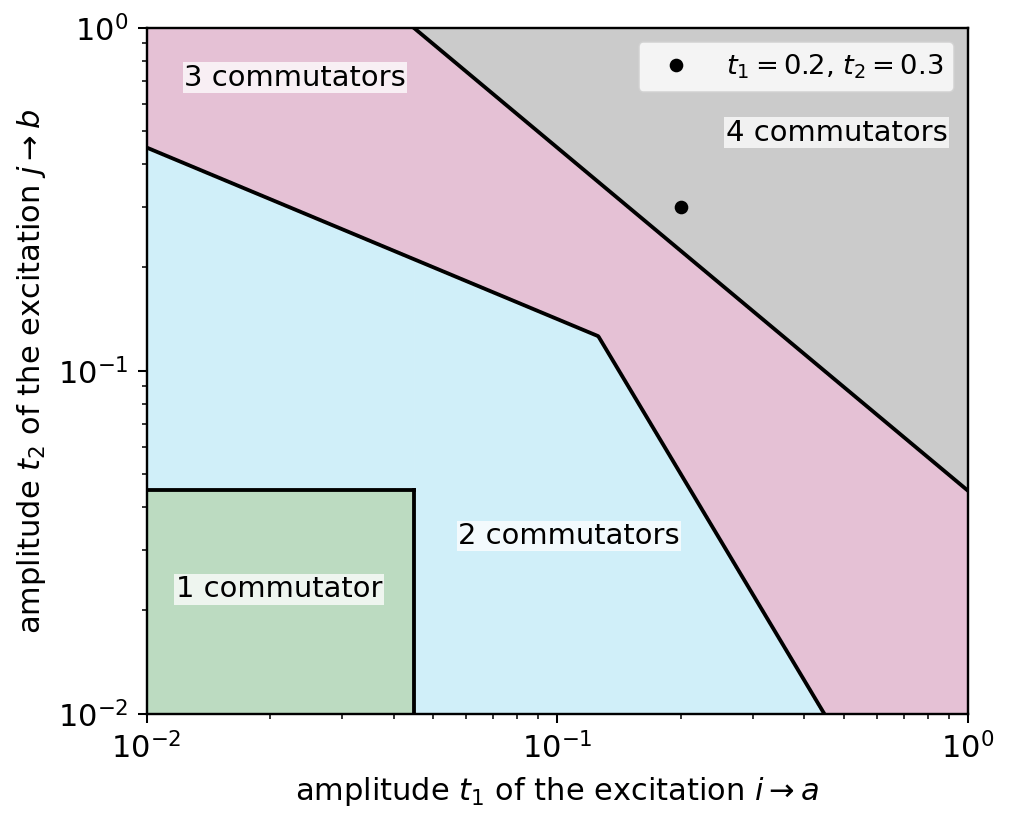

The transformed Hamiltonian $e^{-T}He^{T}$ is a series of nested commutators of $H$ with $T$. How many should a program keep? Take a model with one interaction string, $H=g\,a_i^\dagger a_j^\dagger a_b a_a$ with $g=0.5$ hartree, and two single excitations, $T=t_1a_a^\dagger a_i+t_2a_b^\dagger a_j$. Each of the four operators in $H$ can be changed by $T$ only once, so the series ends exactly after four commutators, and no term contains $t_1$ or $t_2$ to a power above two. The colours give the smallest number of commutators for which every omitted operator string has a coefficient of at most $10^{-3}$ hartree in magnitude.

The slopes of the borders show which terms decide. The border of the grey region has slope $-1$: the fourth-order coefficient, $g\,t_1^2t_2^2$, depends only on the product $t_1t_2$. The border between blue and magenta is bent, because two cubic coefficients compete, $g\,t_1^2t_2$ and $g\,t_1t_2^2$. The larger amplitude enters squared, so imbalance has a price. Locate the pairs $(0.11,\,0.11)$ and $(0.3,\,0.04)$. Their products are nearly equal, yet they lie in different colours: the larger cubic coefficient is $0.0007$ hartree for the first and $0.0018$ hartree for the second.

Now choose one setting for a whole batch of amplitude pairs, knowing only that neither amplitude exceeds some bound $A$. The worst case is $t_1=t_2=A$, so follow that diagonal up from the lower left corner. Two commutators suffice until you reach the bend; read $A$ there and check that $gA^3$ returns about $10^{-3}$ hartree. Beyond it, choose three, until the diagonal enters the grey.

The black dot needs all four, since stopping at three would omit a coefficient of $0.0018$ hartree. To see how far it is from the cheaper setting, go straight down to the first border and read $t_2$. In a Hamiltonian with many strings the omitted terms can add up, so the tolerance per string must then be stricter.